\section*{Constant mobility and the residual threshold error}

An $n$-channel thin-film transistor with threshold $V_T>0$ and grounded source has its gate and drain joined to a constant capacitance $C$, precharged to a fixed voltage $V_0>V_T$. We take the channel as the sole discharge path. At node voltage $V$ the overdrive is $u=V-V_T$, initially $u_0=V_0-V_T$. The transistor is saturated, and its quasi-static gradual-channel drift current is
\begin{equation}
I(u)=\frac{W}{L}\,C_{\mathrm{ox}}\int_0^u \mu(w)\,w\,dw ,
\label{eq:current}
\end{equation}
where $W/L$ is the width-to-length ratio, $C_{\mathrm{ox}}$ the gate capacitance per area, and $\mu(w)$ the mobility at local overdrive $w$. A threshold shift is assumed to leave the function $\mu(w)$ unchanged. Integrating $C\,du/dt=-I(u)$ over the compensation time $t$ gives
\begin{equation}
\frac{t}{C}=\int_u^{u_0}\frac{du'}{I(u')} .
\label{eq:time}
\end{equation}
The uncompensated fraction of a small threshold shift is $\varepsilon=1-\partial V/\partial V_T=\partial u/\partial u_0$. Differentiating Eq.~\eqref{eq:time} at fixed $t$ yields
\begin{equation}
\varepsilon=\frac{I(u)}{I(u_0)} .
\label{eq:ratio}
\end{equation}

\paragraph{Where the assumption enters.}
Setting $\mu=\mu_0$ in Eq.~\eqref{eq:current} gives $I=ku^2/2$, with $k=\mu_0C_{\mathrm{ox}}W/L$. Equations~\eqref{eq:time} and \eqref{eq:ratio} then give
\begin{equation}
V=V_T+\frac{u_0}{1+b},\qquad
\varepsilon_0=\frac{1}{(1+b)^2},\qquad
b=\frac{ku_0t}{2C}.
\label{eq:square}
\end{equation}
Constant mobility thus enters twice: it fixes the remaining overdrive, and it converts that overdrive into a current ratio.

\paragraph{The first correction.}
Let the mobility instead rise with overdrive as $\mu(w)=\mu_0(1+\gamma/2)(w/u_r)^\gamma$, with $\gamma>0$ and a fixed reference voltage $u_r$. Then
\begin{equation}
I(u)=\frac{k}{2}\,u^2\left(\frac{u}{u_r}\right)^{\gamma}.
\end{equation}
We choose $u_r$ equal to the value of $u_0$ before the shift, so that both models start with the same current. Equation~\eqref{eq:time} becomes $(u_0/u)^{1+\gamma}=1+(1+\gamma)b$, and Eq.~\eqref{eq:ratio} gives
\begin{equation}
\varepsilon=\left(\frac{u}{u_0}\right)^{2+\gamma}
=\bigl[1+(1+\gamma)b\bigr]^{-(2+\gamma)/(1+\gamma)} .
\label{eq:power}
\end{equation}
Expanding in $\gamma$ at fixed $b$,
\begin{equation}
u=\frac{u_0}{1+b}\left\{1+\gamma\left[\ln(1+b)-\frac{b}{1+b}\right]+O(\gamma^2)\right\}.
\label{eq:overdrive}
\end{equation}
The factor $(u/u_0)^2$ in Eq.~\eqref{eq:power} doubles this relative correction, while the mobility factor $(u/u_0)^\gamma$ contributes $-\gamma\ln(1+b)$. Together they give
\begin{equation}
\frac{\varepsilon}{\varepsilon_0}=1+\gamma\,g(b)+O(\gamma^2),\qquad
g(b)=\ln(1+b)-\frac{2b}{1+b}.
\label{eq:first}
\end{equation}
Since $g(0)=0$ and $g'(b)=(b-1)/(1+b)^2$, the function $g$ falls until $b=1$ and then rises without bound. It has one positive zero, $b_*=3.92$. To first order, the square law overestimates the error for $b<b_*$ and underestimates it for $b>b_*$.

\paragraph{Size in a tablet pixel.}
Consider a model pixel refreshed at 120~Hz, with compensation shortened to one row time. We assume 2000 rows, no blanking interval, $k=0.5\,\mu\mathrm{A/V^2}$, $C=0.2$~pF, $u_0=3$~V and $\gamma=0.2$; the following numbers belong to this model. The compensation time is $t=4.17\,\mu\mathrm{s}$, so $b=15.6$.

Equation~\eqref{eq:square} leaves an overdrive of 0.180~V and an uncompensated fraction of 0.362\,\%. The first correction, Eq.~\eqref{eq:first}, raises that fraction by 18.6\,\% of its value. The unexpanded Eq.~\eqref{eq:power} gives an overdrive of 0.250~V and a fraction of 0.421\,\%, a relative increase of 16.5\,\%. In linear response, a threshold rise of 100~mV therefore lowers the stored overdrive by 0.421~mV, against 0.362~mV for constant mobility. The first-order correction would change sign if the compensation time were cut below $2Cb_*/(ku_0)=1.05\,\mu\mathrm{s}$.

The compensation time $t$ is varied in the figure, which compares the relative correction $\varepsilon/\varepsilon_0-1$ from Eq.~\eqref{eq:power} with its first-order form $\gamma g(b)$, at $\gamma=0.2$ and the same $k$, $C$ and $u_0$. Both curves are negative at short times, where the first-order one reaches a minimum of $-6.1$\,\% at $b=1$, or $t=0.27\,\mu\mathrm{s}$. They cross zero close together, well before one row time, and at longer times the square law increasingly underestimates the error in relative terms.

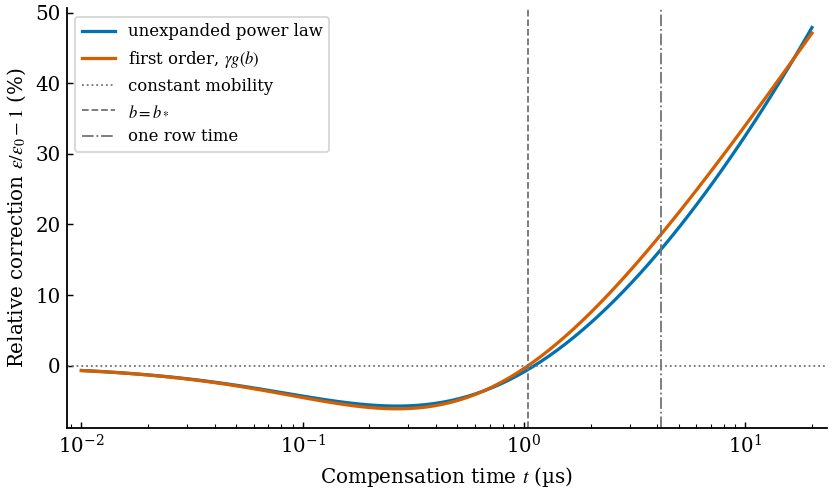

